# Fast and slow limits of pulsed-bias ion-enhanced etching

## The site model and the result

Ion-enhanced etching of silicon by Cl atoms and Cl₂⁺ ions is modelled here as two steps in series: atoms chlorinate a surface site, and an ion then removes the chlorinated silicon. The surface carries $n_s$ equivalent sites per unit area, each either bare or chlorinated. Four premises define the model.

1. **Adsorption.** A bare site becomes chlorinated in a single step at a constant rate $a>0$, whether the bias is on or off.
2. **Removal.** While the bias is on, a chlorinated site is removed at a constant rate $b>0$. Each removal takes away one Si atom and exposes a bare site. While the bias is off, the removal rate is zero.
3. **No other channel.** The model contains no spontaneous etching, thermal desorption, sputtering of bare sites or redeposition, and the chlorine carried by the ions is not counted in the supply.
4. **Waveform.** The bias is a rectangular wave of period $T$ and on-fraction $d$, with $0<d<1$. Its switching function $\chi(t)$ equals 1 for $0\le t<dT$, equals 0 for $dT\le t<T$, and repeats.

An italic $d$ is the on-fraction, and an upright $\mathrm{d}$ marks a differential. The quantity sought is $r$, the number of removals per site and unit time, averaged over many periods. The site rates are tied to the fluxes, and $r$ to the etch rate $V$, by

$$
a=\frac{S\,\Gamma_{\rm Cl}}{\nu\,n_s},\qquad b=\frac{Y\,\Gamma_i}{n_s},\qquad V=\frac{n_s\,r}{n_{\rm Si}}. \tag{1}
$$

Here $\Gamma_{\rm Cl}$ is the atom flux, $S$ the sticking probability on bare sites, and $\nu$ the number of Cl atoms consumed per site. The ion flux during the pulse is $\Gamma_i$, and $Y$ is the number of Si atoms removed per ion from a fully chlorinated surface. The solid contains $n_{\rm Si}$ atoms per unit volume. The ion energy enters through $Y$.

Fast pulsing means $T\to0$ and slow pulsing means $T\to\infty$, both at fixed $a$, $b$ and $d$. The two limits are

$$
r_{\rm fast}=\frac{d\,a\,b}{a+d\,b},\qquad r_{\rm slow}=\frac{d\,a\,b}{a+b}, \tag{2}
$$

and their ratio obeys

$$
1<\frac{r_{\rm fast}}{r_{\rm slow}}=\frac{a+b}{a+d\,b}<\frac{1}{d}. \tag{3}
$$

At $d=1$ both rates reduce to the continuous-bias rate $r_{\rm cw}=ab/(a+b)$, and the inequalities in (3) become equalities.

## Route 1: solve the coverage equation through one period

### The two phases

Let $\theta(t)$ be the chlorinated fraction of the surface. Adsorption acts on the bare fraction and removal on the chlorinated fraction, so

$$
\frac{\mathrm{d}\theta}{\mathrm{d}t}=a(1-\theta)-b\,\chi(t)\,\theta. \tag{4}
$$

With the bias on, this is a linear equation with relaxation rate $k=a+b$ and steady coverage $\theta_s=a/k$. Starting from $\theta_0$ at the beginning of the pulse,

$$
\theta(t)=\theta_s+(\theta_0-\theta_s)\,e^{-kt},\qquad 0\le t\le dT. \tag{5}
$$

With the bias off, the bare fraction decays at rate $a$. Starting from $\theta_1$ at the end of the pulse,

$$
1-\theta(t)=(1-\theta_1)\,e^{-a(t-dT)},\qquad dT\le t\le T. \tag{6}
$$

Measure the length of each phase in units of its own relaxation time:

$$
p=k\,d\,T,\qquad q=a(1-d)\,T,\qquad x=e^{-p},\qquad y=e^{-q}.
$$

The two lengths add up to $p+q=(a+db)T$.

### The periodic state

Write $u=\theta_0-\theta_s$ for the excess coverage at the start of a pulse. Equation (5) gives $\theta_1=\theta_s+ux$. Since $1-\theta_s=b/k$, the bare fraction at the end of the pulse is $b/k-ux$. Equation (6) multiplies this by $y$, so the excess $u'$ at the start of the next pulse satisfies

$$
\frac{b}{k}-u'=\left(\frac{b}{k}-ux\right)y,
\qquad\text{or}\qquad
u'=\frac{b}{k}(1-y)+xy\,u.
$$

This map is linear with slope $xy=e^{-(a+db)T}<1$. Every initial coverage therefore converges to the one fixed point $u'=u$:

$$
u=\frac{b}{k}\,\frac{1-y}{1-xy}. \tag{7}
$$

### The mean rate at any period

The number of removals per site in one period is the integral of $b\theta$ over the pulse. From (5),

$$
rT=b\int_0^{dT}\theta\,\mathrm{d}t=b\,\theta_s\,dT+\frac{b\,u}{k}(1-x).
$$

Inserting (7) and dividing by $T$ gives

$$
r=\frac{d\,a\,b}{k}+\frac{b^2}{k^2}\,\frac{G}{T},\qquad G=\frac{(1-x)(1-y)}{1-xy}. \tag{8}
$$

The first term is steady etching for the fraction $d$ of the time. The second term is the extra etching paid for by chlorine stored on the surface while the bias was off.

### The slow limit

The denominator of $G$ exceeds its numerator by $x(1-y)+y(1-x)$, which is positive. Hence $0<G<1$, and the second term of (8) is less than $b^2/(k^2T)$. It vanishes as $T\to\infty$, leaving

$$
r\to\frac{d\,a\,b}{a+b}=r_{\rm slow}.
$$

In this limit $x$ and $y$ tend to zero and $G$ tends to 1. Each pulse starts on a fully chlorinated surface and removes $(b/k)^2$ extra atoms per site. That fixed bonus is spread over an ever longer period, so its contribution to the mean rate disappears.

### The fast limit

As $T\to0$, the factors $1-x$, $1-y$ and $1-xy$ equal $p$, $q$ and $p+q$ to leading order. Therefore

$$
\frac{G}{T}\to\frac{pq}{(p+q)\,T}=\frac{k\,a\,d(1-d)}{a+db}.
$$

The stored-chlorine term now stays finite, and (8) becomes

$$
r\to\frac{d\,a\,b}{k}\left[1+\frac{b(1-d)}{a+db}\right]
=\frac{d\,a\,b}{k}\,\frac{a+b}{a+db}
=\frac{d\,a\,b}{a+db}=r_{\rm fast}.
$$

The coverage swing $\theta_0-\theta_1=u(1-x)$ tends to zero, and (7) fixes the level at

$$
\theta_0\to\frac{a}{k}+\frac{b}{k}\,\frac{a(1-d)}{a+db}=\frac{a}{a+db}.
$$

This is the steady coverage under a continuous bias with the reduced removal rate $db$.

### The ratio

Dividing the two limits gives $(a+b)/(a+db)$. Its distances from 1 and from $1/d$ are

$$
\frac{a+b}{a+db}-1=\frac{b(1-d)}{a+db},\qquad
\frac{1}{d}-\frac{a+b}{a+db}=\frac{a(1-d)}{d\,(a+db)}.
$$

Both are positive, which proves (3). The ratio tends to 1 as $b/a\to0$, where the surface stays chlorinated at any period. It tends to $1/d$ as $a/(db)\to0$, where the chlorine supply limits the rate.

### The passage between the limits

Since $\coth(p/2)=(1+x)/(1-x)$, and likewise for $q$ and $y$, the factor $G$ equals $2/[\coth(p/2)+\coth(q/2)]$. The gap between the limits is

$$
r_{\rm fast}-r_{\rm slow}=\frac{b^2}{k^2\,T_c},\qquad
T_c=\frac{1}{k\,d}+\frac{1}{a(1-d)}.
$$

With $T_c/T=1/p+1/q$, equation (8) takes the form

$$
r=r_{\rm slow}+(r_{\rm fast}-r_{\rm slow})\,f,\qquad
f=\frac{2/p+2/q}{\coth(p/2)+\coth(q/2)}. \tag{9}
$$

Multiplying the numerator and denominator of $f$ by $T$ makes the numerator constant. The denominator becomes a sum of positive multiples of $z\coth z$, with $z$ proportional to $T$. The derivative of $z\coth z$ is $(\sinh z\cosh z-z)/\sinh^2z$, which is positive because $\sinh 2z>2z$. The mean rate therefore falls monotonically as the period grows.

For short periods, the expansion $\coth z=1/z+z/3+\dots$ gives $f=1-pq/12+O(T^4)$. For long periods, both hyperbolic cotangents tend to 1 and $f$ approaches $T_c/T$. The time $T_c$ thus sets the scale of the crossover.

## Route 2: count the events at one site

### One removal per gap at most

Follow a single site and describe what reaches it by two independent Poisson streams. *Adsorption attempts* arrive at the constant rate $a$. An attempt chlorinates a bare site and leaves a chlorinated site as it is. *Ion strikes* arrive at the rate $b\chi(t)$. A strike removes a chlorinated site and leaves a bare site as it is.

Cut the time axis at every adsorption attempt, and call the interval between two successive attempts a gap. The site is chlorinated at the start of every gap, whatever happened before. The first strike in the gap removes one atom, and any later strike in the same gap finds a bare site. A gap therefore yields one removal if it contains at least one strike, and none otherwise.

Gaps begin at the mean rate $a$. The incomplete gaps at the two ends of an observation contribute at most two removals, which drop out of a long-time average. Hence $r$ equals $a$ times the probability that a gap contains a strike.

### The probability of a strike

A gap is specified by its starting time $\varphi$ within the period and by its length $\tau$. Because the attempts form a Poisson stream of constant rate, $\varphi$ is uniform between 0 and $T$. The length is independent of $\varphi$ and has the probability density $ae^{-a\tau}$, with mean $1/a$. The bias-on time inside the gap is

$$
W(\varphi,\tau)=\int_\varphi^{\varphi+\tau}\chi(t)\,\mathrm{d}t.
$$

The number of strikes in the gap is Poisson distributed with mean $bW$. The probability of at least one strike is $g(W)=1-e^{-bW}$. With angle brackets for the average over $\varphi$,

$$
r=a\int_0^\infty a\,e^{-a\tau}\,\langle g(W)\rangle\,\mathrm{d}\tau. \tag{10}
$$

Every instant of the gap falls in a pulse for a fraction $d$ of the starting times, and the on-time cannot exceed the length of the gap. So

$$
\langle W\rangle=\tau d,\qquad 0\le W\le\tau. \tag{11}
$$

The function $g$ starts at $g(0)=0$, increases and is strictly concave, with $-b^2\le g''<0$ for $W\ge0$. Both limits need one integral, valid for any $\lambda>0$:

$$
a\int_0^\infty a\,e^{-a\tau}\left(1-e^{-\lambda\tau}\right)\mathrm{d}\tau
=a\left(1-\frac{a}{a+\lambda}\right)=\frac{a\lambda}{a+\lambda}. \tag{12}
$$

### The fast limit: every gap gets its share

Define the running excess of on-time,

$$
F(t)=\int_0^t\left[\chi(t')-d\right]\mathrm{d}t'.
$$

It rises with slope $1-d$ during a pulse, from 0 to $d(1-d)T$, and returns to 0 during the pause. Because $W-\tau d=F(\varphi+\tau)-F(\varphi)$, a gap of any length satisfies

$$
|W-\tau d|\le d(1-d)\,T.
$$

Taylor's theorem about the mean on-time gives, for some $\xi$ between $W$ and $\tau d$,

$$
g(W)=g(\tau d)+g'(\tau d)\,(W-\tau d)+\tfrac12\,g''(\xi)\,(W-\tau d)^2.
$$

The linear term averages to zero by (11). The last term is not positive, and its magnitude is at most $\tfrac12b^2d^2(1-d)^2T^2$. Consequently

$$
0\le g(\tau d)-\langle g(W)\rangle\le\tfrac12\,b^2d^2(1-d)^2T^2.
$$

Insert this in (10). The term $g(\tau d)$ gives integral (12) with $\lambda=db$, so

$$
0\le\frac{d\,a\,b}{a+db}-r\le\tfrac12\,a\,b^2d^2(1-d)^2T^2. \tag{13}
$$

The right side vanishes as $T\to0$, and $r$ tends to $r_{\rm fast}$.

### The slow limit: a gap gets all or nothing

A concave function lies on or above its chord. On the interval from 0 to $\tau$ this means

$$
D=g(W)-\frac{W}{\tau}\,g(\tau)\ge0.
$$

A gap that contains no switching edge lies wholly in a pulse or wholly in a pause. Then $W=\tau$ or $W=0$, and in both cases $D=0$. For a gap that contains an edge, $D\le1$, because $g$ is a probability.

There are two edges per period, so a gap of length $\tau$ contains $2\tau/T$ edges on average. The probability that it contains at least one cannot exceed this mean. Averaging $D$ over $\varphi$ and using (11) gives

$$
0\le\langle g(W)\rangle-d\,g(\tau)\le\frac{2\tau}{T}.
$$

Insert this in (10). The term $d\,g(\tau)$ gives $d$ times integral (12) with $\lambda=b$. The upper bound gives $a\,(2/T)(1/a)=2/T$. Hence

$$
0\le r-\frac{d\,a\,b}{a+b}\le\frac{2}{T}. \tag{14}
$$

The right side vanishes as $T\to\infty$, and $r$ tends to $r_{\rm slow}$.

### The ratio

For every $\tau>0$,

$$
d\,g(\tau)<g(\tau d)<g(\tau).
$$

The left inequality holds because $g$ is strictly concave with $g(0)=0$, and the right one because $g$ increases. Integrating the three expressions with the weight in (10) gives

$$
r_{\rm slow}<r_{\rm fast}<r_{\rm cw}=\frac{r_{\rm slow}}{d},
$$

which is (3). The bound $1/d$ thus says that pulsing cannot etch faster than leaving the same bias on.

The count also explains the gain. Both limits deliver the same mean number of strikes, $db$ per site and unit time. Slow pulsing concentrates them in a fraction $d$ of the gaps, where every strike after the first is wasted. Fast pulsing shares them among all gaps in proportion to length, so more of them are first strikes.

## A model of silicon under Cl atoms and Cl₂⁺ ions

Take Cl₂⁺ ions of 100 eV during the pulse and an on-fraction of 0.25. The fluxes and surface parameters in the table are assumed, so the results that follow belong to the model.

| Assumed parameter | Value |
|---|---|
| Cl atom flux $\Gamma_{\rm Cl}$ | 2.0 × 10¹⁷ cm⁻² s⁻¹ |
| Ion flux in the pulse $\Gamma_i$ | 1.0 × 10¹⁷ cm⁻² s⁻¹ |
| Sticking probability $S$ | 0.2 |
| Cl atoms per site $\nu$ | 2 |
| Yield $Y$ at this ion energy | 1 |
| Site density $n_s$ | 1.0 × 10¹⁵ cm⁻² |
| Atom density $n_{\rm Si}$ | 5.0 × 10²² cm⁻³ |

Equation (1) gives an adsorption rate $a$ of 20 s⁻¹ and a removal rate $b$ of 100 s⁻¹. The etch rate is 3.33 nm/s with continuous bias, 2.22 nm/s in the fast limit and 0.833 nm/s in the slow limit. The ratio of the two limits is 2.67, below the bound $1/d$ of 4.

The period $T$ carries the etch rate from one limit to the other, as the plot of (9) shows with $a$ held at 20 s⁻¹, $b$ at 100 s⁻¹ and $d$ at 0.25. The rate stays close to the fast limit for periods well below $T_c$ and falls monotonically through the crossover. At long periods it approaches the slow limit from above, with an excess proportional to $1/T$.

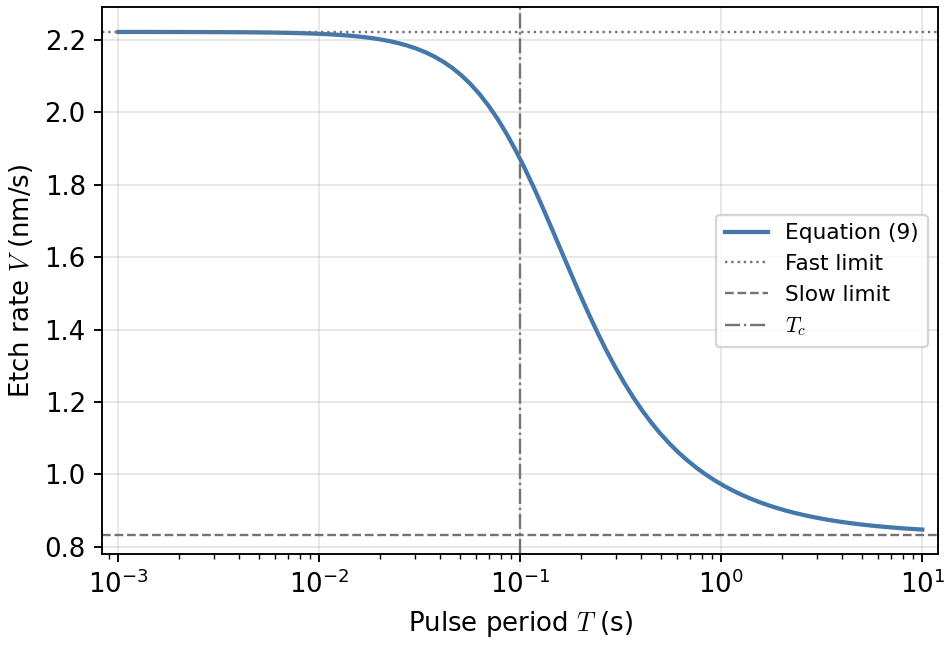

The crossover scale $T_c$ is 0.100 s, and half of the gain remains ($f=1/2$) at a period of 0.187 s. Equation (9) gives the following values.

| Period $T$ (s) | Weight $f$ | Etch rate $V$ (nm/s) |
|---|---|---|
| 0.001 | 1.000 | 2.22 |
| 0.01 | 0.996 | 2.22 |
| 0.1 | 0.746 | 1.87 |
| 1 | 0.100 | 0.972 |
| 10 | 0.010 | 0.847 |

The routes can also be compared at a finite period. Each whole period added to a gap adds $dT$ to $W$, so the integral in (10) splits into a geometric series with the sum

$$
r=a\left[1-\frac{1}{1-e^{-(a+db)T}}\int_0^T a\,e^{-a\tau}\left\langle e^{-bW}\right\rangle\mathrm{d}\tau\right]. \tag{15}
$$

At a period of 0.1 s, numerical integration of (15) over $\varphi$ and $\tau$ gives 9.3506 s⁻¹. Equation (9) gives 9.3506 s⁻¹.

The limits differ in their response to the chlorine supply as well. From (2), the sensitivity $\partial\ln r/\partial\ln a$ is $db/(a+db)$ for fast pulsing and $b/(a+b)$ for slow pulsing. In the model these are 0.556 and 0.833. A small fractional loss of Cl flux at unchanged ion flux therefore costs a smaller fraction of the etch rate under fast pulsing.

## What each route assumes

**Both routes** use premises 1 to 4: equivalent two-state sites, an adsorption rate that does not follow the bias, a removal rate that switches between $b$ and zero, and no other channel. Both hold $a$, $b$ and $d$ fixed while $T$ varies, so the fluxes and the ion energy within a pulse are taken to be independent of the period. Both give the rate averaged over many periods.

**Route 1** adds three assumptions.

- The surface is described by one mean coverage that obeys the first-order equation (4).
- Each period consists of one pulse and one pause with constant coefficients. This gives the exponentials (5) and (6).
- The surface has reached its periodic state. The initial deviation shrinks by $e^{-(a+db)T}$ per period, so (8) describes the etch after a time long compared with $1/(a+db)$.

From these it obtains the coverage waveform, the rate at every period and the monotonic fall of that rate with $T$.

**Route 2** needs neither a differential equation nor a periodic coverage. It adds three assumptions of its own.

- Attempts and strikes are independent Poisson streams. This gives the exponential distribution of gaps and the form of $g$.
- The attempt rate is constant, which makes the starting time of a gap uniform over the period.
- Every attempt leaves the site in the same chlorinated state, so the outcome of a gap does not depend on earlier gaps.

The rectangular shape of the wave enters Route 2 through the range of $F$ and the count of edges, which give the right-hand sides of (13) and (14). The left-hand sides follow from (11) and the concavity of $g$. Therefore $r_{\rm slow}\le r\le r_{\rm fast}$ also holds for a tailored periodic removal rate $b\chi(t)$ of any shape, provided that $0\le\chi\le1$ and the mean of $\chi$ is $d$.

**The two sets of assumptions are compatible.** Under the Poisson premises, let $P$ be the probability that the site is chlorinated. In a time $\mathrm{d}t$ it gains $(1-P)\,a\,\mathrm{d}t$ and loses $P\,b\chi\,\mathrm{d}t$, so $P$ obeys (4) with $\theta=P$. The premises of Route 2 thus imply the coverage equation of Route 1, and (8) and (10) give the same rate at every period.